## Stress at the ends of a polygranular cluster: limits and scaling

### Model and conventions

A metal line lies along $x$. A polygranular cluster of length $L_p$ occupies $|x|<L_p/2$, and semi-infinite bamboo segments lie on both sides. Electrons drift in the $+x$ direction and drag atoms with them. The hydrostatic stress $\sigma(x,t)$ is positive in tension and vanishes at $t=0$. The atomic flux is

$$J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad G=\frac{|Z^*|e\rho j}{\Omega},$$

where $D$ is the atomic diffusivity, $|Z^*|$ the magnitude of the effective charge number, $\rho$ the resistivity, $j$ the magnitude of the current density and $\Omega$ the atomic volume. Loss of atoms raises the stress according to $d\sigma=-B\,dC/C$, with $C$ the atomic concentration and $B$ the effective modulus. To first order in the change of $C$, conservation of atoms gives

$$\frac{\partial\sigma}{\partial t}=\frac{\partial}{\partial x}\left[\kappa\left(\frac{\partial\sigma}{\partial x}+G\right)\right],\qquad \kappa=\frac{DB\Omega}{k_BT}. \tag{1}$$

The constants $B$, $G$, $\Omega$ and $T$ are the same everywhere. The coefficient $\kappa$ equals $\kappa_p$ in the cluster and $\kappa_b<\kappa_p$ in the bamboo segments, so $\kappa_p/\kappa_b$ is the ratio of the diffusivities. Stress and flux are continuous at the cluster ends.

The problem is odd about $x=0$. The upstream end, $x=-L_p/2$, carries a stress $S(t)$ and the downstream end carries $-S(t)$.

The rate $v=\partial\sigma/\partial t$ obeys $\partial_t v=\partial_x(\kappa\,\partial_x v)$. Its initial value is $(\kappa_p-\kappa_b)G$ times a positive delta function at the upstream end and a negative one at the downstream end. On $x<0$ the source is positive and $v=0$ at $x=0$, so the maximum principle gives $v>0$ there for $t>0$. Hence $S(t)$ rises monotonically. Applied to $\sigma$ in each segment, the same principle places the largest tension of the line at the upstream end.

### Dimensional analysis

The end stress depends on $G$, $L_p$, $t$, $\kappa_p$ and $\kappa_b$. Together with $S$ these are six quantities built from three independent dimensions, which may be taken as stress, length and time. Three groups result:

$$s=\frac{S}{GL_p},\qquad \theta=\frac{\kappa_p t}{L_p^2},\qquad r=\sqrt{\frac{\kappa_b}{\kappa_p}},\qquad s=s(\theta,r). \tag{2}$$

Two consequences follow before any solution is known.

- At fixed $\theta$ and $r$, the stress is proportional to $GL_p$ and therefore to $jL_p$.
- If the two ends do not yet influence each other, $L_p$ must drop out of $S$. This requires $s\propto\sqrt\theta$. If a steady end stress exists, it must have the form $GL_p$ times a function of $r$.

### Solution for all times

Let a hat denote the Laplace transform, with $p$ conjugate to $t$. The transformed stress is proportional to $\sinh(x\sqrt{p/\kappa_p})$ in the cluster and decays as $\exp[(x+L_p/2)\sqrt{p/\kappa_b}]$ in the upstream bamboo segment. Continuity of flux at the upstream end reads

$$\kappa_p\left[\frac Gp-\hat S\sqrt{\frac p{\kappa_p}}\coth u\right]=\kappa_b\left[\frac Gp+\hat S\sqrt{\frac p{\kappa_b}}\right],\qquad u=\frac{L_p}{2}\sqrt{\frac p{\kappa_p}},$$

and therefore

$$\hat S=\frac{G\sqrt{\kappa_p}}{p^{3/2}}\,\frac{1-r^2}{\coth u+r}. \tag{3}$$

With $\beta=(1-r)/(1+r)$, the last fraction can be rewritten and expanded as a geometric series:

$$\frac{1-r^2}{\coth u+r}=(1-r)\frac{1-e^{-2u}}{1+\beta e^{-2u}}
=(1-r)\left[1-\frac{2}{1+r}\sum_{n=1}^{\infty}(-\beta)^{n-1}e^{-2nu}\right].$$

The inverse transform of $p^{-3/2}e^{-a\sqrt p}$ is $2\sqrt t\,\mathrm{ierfc}(a/2\sqrt t)$, where $\mathrm{ierfc}(z)=e^{-z^2}/\sqrt\pi-z\,\mathrm{erfc}(z)$. Term by term,

$$s(\theta,r)=2\sqrt\theta\,(1-r)\left[\frac1{\sqrt\pi}-\frac2{1+r}\sum_{n=1}^{\infty}(-\beta)^{n-1}\,\mathrm{ierfc}\!\left(\frac{n}{2\sqrt\theta}\right)\right]. \tag{4}$$

The first term is the response of an isolated interface. The sum contains the signals that have crossed the cluster $n$ times.

### Short times, or a long cluster

For $\theta\to0$ the first term of (4) gives

$$S\simeq 2G\sqrt{\frac t\pi}\left(\sqrt{\kappa_p}-\sqrt{\kappa_b}\right). \tag{5}$$

The cluster length has dropped out, as the dimensional argument requires. The leading correction is the term $n=1$. Using $\mathrm{ierfc}(z)\simeq e^{-z^2}/(2\sqrt\pi z^2)$ for large $z$, with $z^2=1/(4\theta)$, one finds

$$S\simeq 2G\sqrt{\frac t\pi}\left(\sqrt{\kappa_p}-\sqrt{\kappa_b}\right)\left[1-\frac{4\theta}{1+r}\,e^{-1/(4\theta)}\right]. \tag{6}$$

The correction is smaller than any power of $\theta$. Its negative sign expresses the compression arriving from the downstream end.

### Long times, or a short cluster

The behaviour for $\theta\to\infty$ follows from small $u$. Since $u\coth u=1+u^2/3+\dots$,

$$\hat S=\frac{GL_p}{2p}(1-r^2)\left[1-ru+\left(r^2-\tfrac13\right)u^2+O(u^3)\right].$$

The term in $u^2$ is independent of $p$ and contributes nothing at $t>0$. The term in $u$ is proportional to $p^{-1/2}$, whose inverse is $1/\sqrt{\pi t}$. Thus, at fixed $0<r<1$,

$$S\simeq\frac{GL_p}{2}\left(1-\frac{\kappa_b}{\kappa_p}\right)\left[1-\frac{r}{2\sqrt{\pi\theta}}+O(\theta^{-3/2})\right]. \tag{7}$$

The limit also follows from a flux balance. The stress gradient in the bamboo segments next to the cluster fades, so the flux there is set by $\kappa_bG$. The same flux must pass through the cluster, where the stress gradient is $-2S/L_p$. Solving $\kappa_p(G-2S/L_p)=\kappa_bG$ gives

$$S_\infty=\frac{GL_p}{2}\left(1-\frac{\kappa_b}{\kappa_p}\right). \tag{8}$$

### Small and large diffusivity contrast

**Strong contrast, $r\to0$.** Expansion of the fraction in (3) gives

$$\frac{1-r^2}{\coth u+r}=\tanh u-r\tanh^2u+O(r^2).$$

The first term describes a cluster with blocked ends. Its partial fractions lead to

$$s_0=\frac12-\frac4{\pi^2}\sum_{n=0}^\infty\frac{e^{-(2n+1)^2\pi^2\theta}}{(2n+1)^2}, \tag{9}$$

so a blocked cluster approaches its limit exponentially. The second term gives a correction $-rs_1$, with $s_1\simeq2\sqrt{\theta/\pi}$ for small $\theta$ and $s_1\simeq1/(4\sqrt{\pi\theta})$ for large $\theta$. Leakage into the bamboo segments thus lowers the early stress by the fraction $r$, which is first order in $\sqrt{\kappa_b}$. The final stress is lowered by the fraction $r^2$, which is first order in $\kappa_b$.

**Weak contrast, $r\to1$.** Put $\delta=1-r$. Then $\beta\simeq\delta/2$, and repeated crossings of the cluster are suppressed:

$$s\simeq2\delta\sqrt\theta\left\{\frac1{\sqrt\pi}-\mathrm{ierfc}\!\left(\frac1{2\sqrt\theta}\right)-\frac\delta2\left[\mathrm{ierfc}\!\left(\frac1{2\sqrt\theta}\right)-\mathrm{ierfc}\!\left(\frac1{\sqrt\theta}\right)\right]\right\}. \tag{10}$$

For $\theta\to\infty$ this tends to $\delta(1-\delta/2)$, in agreement with (8). The stress vanishes in proportion to $\kappa_p-\kappa_b$, because a uniform line has no flux divergence.

**Large $\kappa_p$ at fixed $\kappa_b$, $L_p$ and $t$.** Here $\theta$ grows while $r$ falls. Both corrections in (7) are then of order $1/\kappa_p$:

$$S\simeq\frac{GL_p}{2}\left[1-\frac1{\kappa_p}\left(\kappa_b+\frac{L_p}{2}\sqrt{\frac{\kappa_b}{\pi t}}\right)\right]. \tag{11}$$

A faster cluster therefore cannot raise its end stress beyond $GL_p/2$.

### Where the crossovers lie

**From growth to plateau.** Equating (5) with (8) gives

$$\theta_\times=\frac{\pi(1+r)^2}{16},\qquad t_\times=\frac{\pi L_p^2}{16\kappa_p}\left(1+\sqrt{\frac{\kappa_b}{\kappa_p}}\right)^2. \tag{12}$$

At fixed time the same condition defines a crossover length $L_\times=4\sqrt{\kappa_pt/\pi}/(1+r)$. For $L_p\ll L_\times$ the stress is proportional to $L_p$, and for $L_p\gg L_\times$ it is independent of $L_p$.

$\theta$ is varied at fixed $r=$ 0.100 in the plot of $S/(GL_p)$, which compares the full solution (4) with its short-time form (5) and long-time form (7). The full solution first follows (5), drops below it before $\theta_\times=$ 0.238, where (5) meets the plateau (8), and then approaches (7) from below.

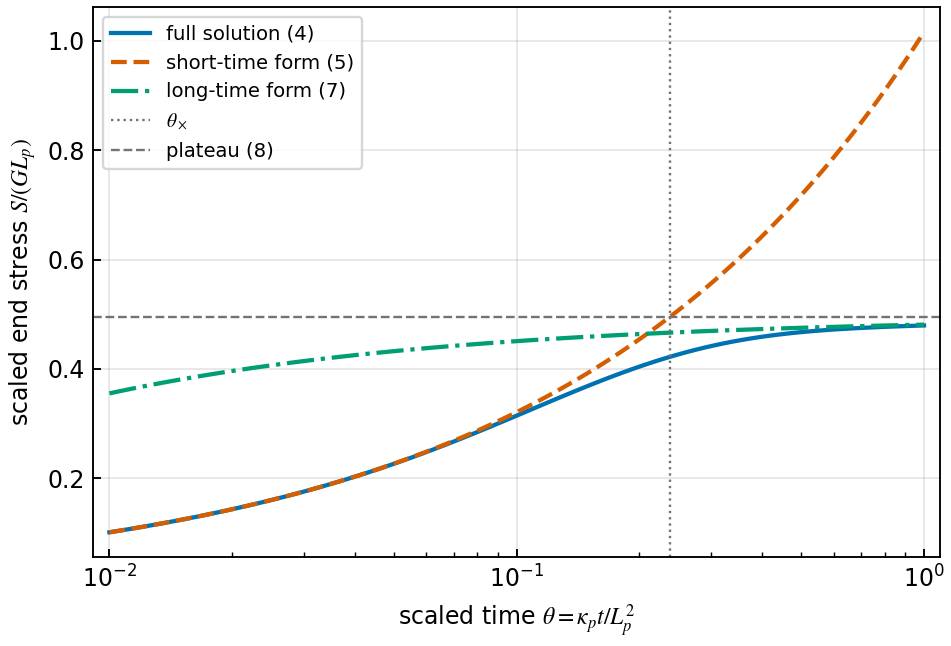

**From exponential to algebraic approach.** For small $r$ the relative distance from the plateau has a blocked part, $(8/\pi^2)e^{-\pi^2\theta}$, and a leakage part, $r/(2\sqrt{\pi\theta})$. They are equal at the larger root $\theta_e$ of

$$\frac8{\pi^2}e^{-\pi^2\theta_e}=\frac r{2\sqrt{\pi\theta_e}}. \tag{13}$$

Rearranged, $\theta_e=\pi^{-2}\ln[16\sqrt{\pi\theta_e}/(\pi^2r)]$, so $\theta_e$ grows logarithmically as $r\to0$.

**From delayed to steady leakage.** The algebraic term in (7) equals the permanent reduction $r^2$ at

$$\theta_b=\frac1{4\pi r^2},\qquad t_b=\frac{L_p^2}{4\pi\kappa_b}. \tag{14}$$

This time is set by diffusion in the bamboo metal over the length of the cluster.

### Critical length and time to critical stress

Suppose that damage starts when the tension reaches a critical value $\sigma_c$. Because $S(t)$ rises monotonically towards $S_\infty$, the critical value is never reached if $L_p\le L_c$, where

$$L_c=\frac{2\sigma_c}{G(1-\kappa_b/\kappa_p)}=\frac{2\Omega\sigma_c}{|Z^*|e\rho j\,(1-\kappa_b/\kappa_p)}. \tag{15}$$

If $\sigma_c$ and the material constants do not depend on $j$, then $L_c\propto1/j$. Equivalently, a cluster of given length has a critical current density $j_c$ with $j_c/j=L_c/L_p$.

Above threshold, the time $t_c$ at which $S=\sigma_c$ has two limiting forms. For a long cluster, (6) gives

$$t_c\simeq t_0\left[1+\frac{8\theta_0}{1+r}e^{-1/(4\theta_0)}\right],\qquad t_0=\frac{\pi\sigma_c^2}{4G^2(\sqrt{\kappa_p}-\sqrt{\kappa_b})^2}, \tag{16}$$

with $\theta_0=\kappa_pt_0/L_p^2$. The leading time scales as $j^{-2}$ and does not depend on $L_p$.

Just above threshold, put $\varepsilon=1-L_c/L_p=1-j_c/j$. For $\varepsilon\ll r$, equation (7) gives

$$t_c\simeq\frac{\kappa_bL_p^2}{4\pi\kappa_p^2\varepsilon^2}. \tag{17}$$

The time diverges as $\varepsilon^{-2}$. For blocked ends, (9) gives instead the logarithmic divergence $t_c\simeq(L_p^2/\pi^2\kappa_p)\ln[8/(\pi^2\varepsilon)]$.

### Numbers for a narrow gold line

Take $\kappa_p/\kappa_b=$ 100, so that $r=$ 0.100. Equation (4) and its two limiting forms then give the following values of $S/(GL_p)$.

| $\theta$ | short-time form (5) | full solution (4) | long-time form (7) |
|---:|---:|---:|---:|
| 0.05 | 0.227 | 0.227 | 0.433 |
| 0.238 | 0.495 | 0.422 | 0.466 |
| 1 | 1.02 | 0.479 | 0.481 |
| 10 | 3.21 | 0.491 | 0.491 |

The second row is the crossover $\theta_\times$. There the full solution has reached the fraction 0.853 of the plateau. The other crossovers lie at $\theta_e=$ 0.275 and $\theta_b=$ 7.96.

For the modulus, assume rigid confinement, so that the total strain is zero, and let the missing volume be distributed isotropically. The elastic dilatation then equals the fraction of atoms lost. In a cubic crystal this gives

$$B=\frac{C_{11}+2C_{12}}3 .$$

The compiled room-temperature values for gold, $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (listed by Blaschke), yield $B=$ 173 GPa. The model keeps this value at the line temperature of 500 K.

The other parameters are assumed:

- atomic volume $\Omega=$ 0.017 nm³;
- effective charge number of magnitude $|Z^*|=$ 5;
- resistivity $\rho=$ 4 × 10⁻⁸ Ω m;
- cluster diffusivity $D_p=$ 10⁻¹⁷ m²/s;
- critical stress $\sigma_c=$ 200 MPa.

For a current density of 10¹⁰ A/m² the model gives $G=$ 18.8 MPa/µm and $\kappa_p=$ 4.26 × 10⁻¹⁵ m²/s.

**A cluster below threshold.** For $L_p=$ 10 µm:

| Quantity | Value |
|---|---:|
| diffusion time $L_p^2/\kappa_p$ | 2.35 × 10⁴ s |
| crossover time $t_\times$ | 5580 s |
| leakage time $t_b$ | 1.87 × 10⁵ s |
| final end stress $S_\infty$ | 93.3 MPa |
| critical length $L_c$ | 21.4 µm |
| critical current density $j_c$ for this cluster | 2.14 × 10¹⁰ A/m² |

The final stress is below $\sigma_c$, so this cluster never reaches the damage criterion at the stated current.

**A cluster above threshold.** For $L_p=$ 40 µm, the long-cluster time is $t_0=$ 2.57 × 10⁴ s, and the full solution reaches $\sigma_c$ at 2.59 × 10⁴ s.

**A cluster just above threshold.** For $\varepsilon=$ 0.01, the length is $L_p=L_c/(1-\varepsilon)=$ 21.7 µm. Equation (17) gives $t_c=$ 8.77 × 10⁵ s. This cluster is shorter than the previous one, yet it takes longer to reach the same critical stress, because its end stress must climb the algebraic tail of (7).